# Threshold step of a single stored electron

## 1. Premises and conventions

The cell is a stack: control gate, control oxide, floating island, tunnel oxide, channel. The elementary charge is $q>0$. The island holds $N$ excess electrons, so its charge is $-Nq$. The potentials of the control gate, the island and the channel surface are $V_G$, $V_F$ and $\psi$, measured from the grounded body.

- **P1.** The dielectrics are linear and the charges obey classical electrostatics. Work-function differences and fixed oxide charges are independent of $N$. They add constants to the voltages and are set to zero.
- **P2.** The island is a conductor with a single potential $V_F$.
- **P3.** $N$ does not change during a read.
- **P4.** The channel surface is a single equipotential. The charge $Q_s$ in the semiconductor is a continuous, non-increasing function of $\psi$, the same function for every $N$. Threshold is a prescribed value $\psi=\psi^*$, with $Q^*=Q_s(\psi^*)$.
- **P5.** The island screens the channel from the control gate: the direct capacitance between gate and channel is zero.

The threshold voltage $V_{\rm th}(N)$ is the value of $V_G$ at which $\psi=\psi^*$. The single-electron step is

$$\Delta V_{\rm th}=V_{\rm th}(N+1)-V_{\rm th}(N).$$

A positive step means that the gate must be raised to restore the channel.

## 2. Smallest model: one node, two capacitors

The island is joined to the control gate by $C_{pp}$ and to the channel by $C_b$. Its total capacitance and its gate coupling ratio are

$$C_\Sigma=C_{pp}+C_b,\qquad \alpha=\frac{C_{pp}}{C_\Sigma}.$$

Neither capacitor can be dropped. Without $C_{pp}$ the gate has no hold on the island, and without $C_b$ the channel does not sense it.

Gauss's law for the island and for the channel gives

$$C_{pp}(V_F-V_G)+C_b(V_F-\psi)=-Nq, \tag{1}$$

$$Q_s=C_b(\psi-V_F). \tag{2}$$

From (1),

$$V_F=\frac{C_{pp}V_G+C_b\psi-Nq}{C_\Sigma}. \tag{3}$$

At fixed $V_G$ and $\psi$, one more electron therefore lowers the island potential by $q/C_\Sigma$.

At threshold, (2) fixes the island potential at $V_F=\psi^*-Q^*/C_b$, which does not contain $N$. Insert this in (1) and solve for the gate voltage:

$$V_{\rm th}(N)=\psi^*-Q^*\left(\frac1{C_{pp}}+\frac1{C_b}\right)+\frac{Nq}{C_{pp}}. \tag{4}$$

The thresholds form a ladder with equal rungs:

$$\boxed{\Delta V_{\rm th}=\frac{q}{C_{pp}}} \tag{5}$$

The capacitance $C_b$ enters the threshold of the empty cell and drops out of the step.

### Why the total capacitance cancels

Equations (1) and (2) are linear, so the change from one threshold state to the next can be written as the sum of two moves. In this bookkeeping the channel is treated as a conductor clamped at $\psi^*$, with its charge given by (2); the relation $Q_s(\psi)$ of P4 is imposed on the two end states and suspended in between. First add the electron at fixed $V_G$. Then raise the gate until the channel charge is again $Q^*$. The changes follow from (2), (3) and the gate charge $Q_G=C_{pp}(V_G-V_F)$:

| Move | $\delta V_G$ | $\delta V_F$ | $\delta Q_G$ | $\delta Q_s$ |
|---|---|---|---|---|
| Add the electron | $0$ | $-q/C_\Sigma$ | $\alpha q$ | $(1-\alpha)q$ |
| Raise the gate | $q/C_{pp}$ | $+q/C_\Sigma$ | $(1-\alpha)q$ | $-(1-\alpha)q$ |
| Sum | $q/C_{pp}$ | $0$ | $q$ | $0$ |

In terms of potentials: the electron moves the island by $q/C_\Sigma$, and the gate moves it back with efficiency $\alpha$. The gate swing needed is $(q/C_\Sigma)/\alpha$, in which $C_\Sigma$ cancels.

In terms of charges: the tunnel oxide carries the same field in both threshold states. The whole countercharge $+q$ of the new electron then sits on the control gate, and putting it there costs the voltage $q/C_{pp}$.

### The whole characteristic shifts rigidly

Away from threshold, eliminating $V_F$ between (1) and (2) gives

$$V_G-\frac{Nq}{C_{pp}}=\psi-Q_s(\psi)\left(\frac1{C_{pp}}+\frac1{C_b}\right). \tag{6}$$

By P4 the right side is continuous and strictly increasing in $\psi$, so it can be inverted. Thus $\psi$ is a function of the single combination $V_G-Nq/C_{pp}$. Any read current $I$ determined by $\psi$ obeys

$$I(V_G,N)=I\!\left(V_G-\frac{Nq}{C_{pp}},\,0\right).$$

The step is therefore independent of the threshold criterion $\psi^*$ and of the form of $Q_s(\psi)$.

As an example, take a linear channel, $\delta Q_s=-C_s\,\delta\psi$ with constant $C_s\ge0$, and let $\psi$ respond. Equation (2) gives $\delta\psi=C_b\,\delta V_F/(C_b+C_s)$. For one added electron, (1) becomes

$$\delta V_F=\frac{C_{pp}\,\delta V_G-q}{C_{pp}+C_bC_s/(C_b+C_s)}.$$

The potential step and the gate efficiency both depend on $C_s$, through a common denominator. The numerator vanishes at $\delta V_G=q/C_{pp}$ for every $C_s$.

## 3. Numbers for a nanocrystal

A silicon nanocrystal of diameter $D=$ 8 nm lies under a control oxide of thickness $t_c=$ 10 nm. Model it as a conducting cylinder with its axis normal to the channel and an assumed height $h=$ 8 nm. Gate, oxides and channel form a column with the same cross-section $A=\pi D^2/4$. No electric flux crosses the side wall of the column, so the field is one-dimensional and P5 holds.

Both oxides have an assumed relative permittivity $\varepsilon_{\rm ox}=$ 3.9. The tunnel oxide has an assumed thickness $t_b=$ 3 nm. All numbers below belong to this model.

The two capacitors are parallel plates:

$$C_{pp}=\frac{\varepsilon_{\rm ox}\varepsilon_0A}{t_c},\qquad C_b=\frac{\varepsilon_{\rm ox}\varepsilon_0A}{t_b},\qquad \alpha=\frac{t_b}{t_b+t_c}.$$

Equation (5) becomes

$$\Delta V_{\rm th}=\frac{4\,q\,t_c}{\pi\,\varepsilon_{\rm ox}\varepsilon_0D^2}. \tag{7}$$

The area is $A=$ 50.3 nm², the gate capacitance is $C_{pp}=$ 1.74 × 10⁻¹⁹ F, and the step is $\Delta V_{\rm th}=$ **0.923 V** per electron. It grows in proportion to $t_c$ and to $1/D^2$.

The table adds a thinner and a thicker tunnel oxide, both assumed:

| $t_b$ (nm) | $C_\Sigma$ (F) | $\alpha$ | $q/C_\Sigma$ (V) | $(q/C_\Sigma)/\alpha$ (V) |
|---|---|---|---|---|
| 2 | 1.04 × 10⁻¹⁸ | 0.167 | 0.154 | 0.923 |
| 3 | 7.52 × 10⁻¹⁹ | 0.231 | 0.213 | 0.923 |
| 6 | 4.63 × 10⁻¹⁹ | 0.375 | 0.346 | 0.923 |

The island's potential step changes from row to row, while the threshold step stays the same. The threshold step exceeds the potential step by the factor $1/\alpha=1+t_c/t_b$, which is 4.33 for the middle row. That row is used from here on.

## 4. Two consequences

**Addition energy and gate period.** Between reads, let electrons pass from the channel to the island at fixed $V_G$ and $\psi$. Moving a charge $-q\,dn$ takes the work $-q(V_F-\psi)\,dn$, with $V_F$ from (3) at occupation $n$. The electrostatic work for one whole electron is

$$W_N=-q\int_N^{N+1}(V_F-\psi)\,dn=\frac{q}{C_\Sigma}\left[\left(N+\tfrac12\right)q-C_{pp}(V_G-\psi)\right]. \tag{8}$$

Successive electrons differ in cost by $W_{N+1}-W_N=q^2/C_\Sigma$, here 213 meV. This energy is set by the total capacitance.

The work $W_N$ vanishes at $V_G-\psi=(N+\tfrac12)\,q/C_{pp}$. These gate voltages are spaced by $q/C_{pp}$, the same interval as the thresholds in (4).

**Threshold spread.** Equation (4) is linear in $N$. If $N$ varies from read to read with standard deviation $\sigma_N$, the threshold has the standard deviation

$$\sigma_{V}=\frac{q}{C_{pp}}\,\sigma_N.$$

For an island that holds one electron with probability $f$ and none otherwise, $\sigma_N^2=f(1-f)$. The spread is largest at $f=1/2$, where it is $q/(2C_{pp})$, or 0.462 V.

## 5. General statement

Keep P1–P4, allow any geometry, and suspend P5. Add any number of further electrodes, each held at a fixed potential. By P1 the charges are linear in the potentials, with non-negative mutual capacitances; take $C_{pp}>0$ and $C_b>0$. Let $C_x$ be the sum of the capacitances from the island to the further electrodes, so that now

$$C_\Sigma=C_{pp}+C_b+C_x.$$

Let $C_d$ be the direct capacitance from the control gate to the channel.

Subtract the threshold state with $N$ electrons from the one with $N+1$. The potential $\psi$, the charge $Q_s$ and the potentials of the further electrodes are the same in both. The charge balances of the island and of the channel reduce to

$$C_\Sigma\,\delta V_F-C_{pp}\,\Delta V_{\rm th}=-q,$$

$$C_b\,\delta V_F+C_d\,\Delta V_{\rm th}=0.$$

The second gives $\delta V_F=-(C_d/C_b)\,\Delta V_{\rm th}$. Inserting it in the first gives

$$\Delta V_{\rm th}=\frac{q}{C_{pp}+C_dC_\Sigma/C_b}=\frac{q}{C_{pp}}\,\frac1{1+\eta},\qquad \eta=\frac{C_d}{C_{pp}C_b/C_\Sigma}. \tag{9}$$

The denominator of $\eta$ is the gate-to-channel capacitance that acts through the floating island. So $\eta$ compares the path around the island with the path through it.

- For $C_d=0$, which is P5, the step is $q/C_{pp}$ for any shape of the island and any $C_x$. Here $C_{pp}$ is the mutual capacitance of gate and island in the given geometry. The two-capacitor model reproduces this general result with no correction term.
- For $C_d>0$ the step is smaller than $q/C_{pp}$ and depends on $C_b$ and $C_x$. The gate then restores part of the channel charge directly, and the island remains at a lower potential than before.

Under P1–P4, $q/C_{pp}$ is thus an upper bound on the step, reached if and only if $C_d=0$.

### A channel wider than the nanocrystal

Put the same island over a square channel of assumed side $L=$ 20 nm, under a gate of the same area. Fill the space around the column with oxide, and take as a premise that no flux crosses either the column wall or the outer side wall of the $L\times L$ stack. Then $C_x=0$ and

$$C_d=\frac{\varepsilon_{\rm ox}\varepsilon_0\,(L^2-A)}{t_c+h+t_b}.$$

By P4, threshold refers to the charge of the whole channel. The model gives $C_d=$ 5.75 × 10⁻¹⁹ F and $\eta=$ 4.31. The step falls to 0.174 V, although $C_{pp}$ is unchanged.

For a flat island, $h\to0$, use $C_\Sigma/C_b=(t_c+t_b)/t_c$. The denominator in (9) becomes $\varepsilon_{\rm ox}\varepsilon_0[A+(L^2-A)]/t_c$, so

$$\Delta V_{\rm th}\to\frac{q\,t_c}{\varepsilon_{\rm ox}\varepsilon_0L^2}.$$

This is (7) with the area of the channel in place of the area of the island.

The step drops ever further below the bound $q/C_{pp}$ as the channel widens, and for $L\gg D$ it falls as $1/L^2$. The figure shows (9) and its flat-island limit against $L$, starting from $L=D$, with $D=$ 8 nm, $t_c=$ 10 nm and $t_b=$ 3 nm held fixed. The island of height $h=$ 8 nm gives a larger step than the flat one, because its height moves the gate away from the channel and so reduces $C_d$.

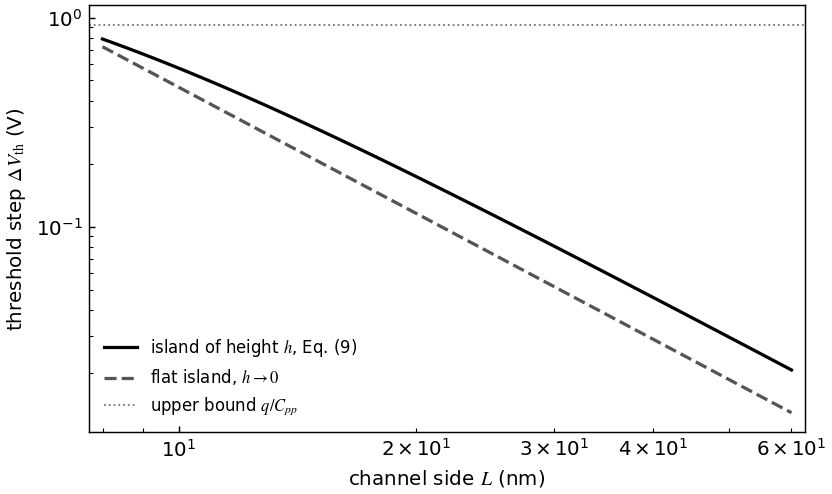

## 6. A dielectric island

Return to the single column of section 3 and replace P2. Treat the nanocrystal as a linear dielectric with the static permittivity of bulk silicon, $\varepsilon_{\rm Si}=$ 11.7 (compiled value, Ioffe Institute). Measure $z$ downward from its top face. The stored electron is a prescribed charge cloud, uniform over the cross-section, with probability density $p(z)$ normalised to one on $0\le z\le h$.

Compare the threshold states with and without the electron. Let $\delta\mathcal D$ be the difference in the downward component of the electric displacement. Both states have the same $Q_s$, so $\delta\mathcal D=0$ in the tunnel oxide. Inside the island, Gauss's law reads $d(\delta\mathcal D)/dz=-q\,p(z)/A$, and therefore

$$\delta\mathcal D(z)=\frac qA\int_z^h p(z')\,dz'.$$

In the control oxide $\delta\mathcal D=q/A$. The step is the integral of the field difference from gate to channel. Exchanging the order of integration gives

$$\int_0^h dz\int_z^h p(z')\,dz'=\int_0^h z'\,p(z')\,dz'\equiv\bar z,$$

and hence

$$\Delta V_{\rm th}=\frac{q}{\varepsilon_0A}\left(\frac{t_c}{\varepsilon_{\rm ox}}+\frac{\bar z}{\varepsilon_{\rm Si}}\right)=\frac{q}{C_{pp}}\left(1+\frac{\varepsilon_{\rm ox}\,\bar z}{\varepsilon_{\rm Si}\,t_c}\right). \tag{10}$$

The step is $q$ divided by the capacitance between the control gate and the plane of the charge centroid. The tunnel oxide is again absent, and the limit $\varepsilon_{\rm Si}\to\infty$ restores (5).

A cloud symmetric about the mid-plane has $\bar z=h/2$. The step is then 1.05 V, which is 13 % above the value for the conducting island. Since $0\le\bar z\le h$, every cloud in this column gives a step between 0.923 V and 1.17 V.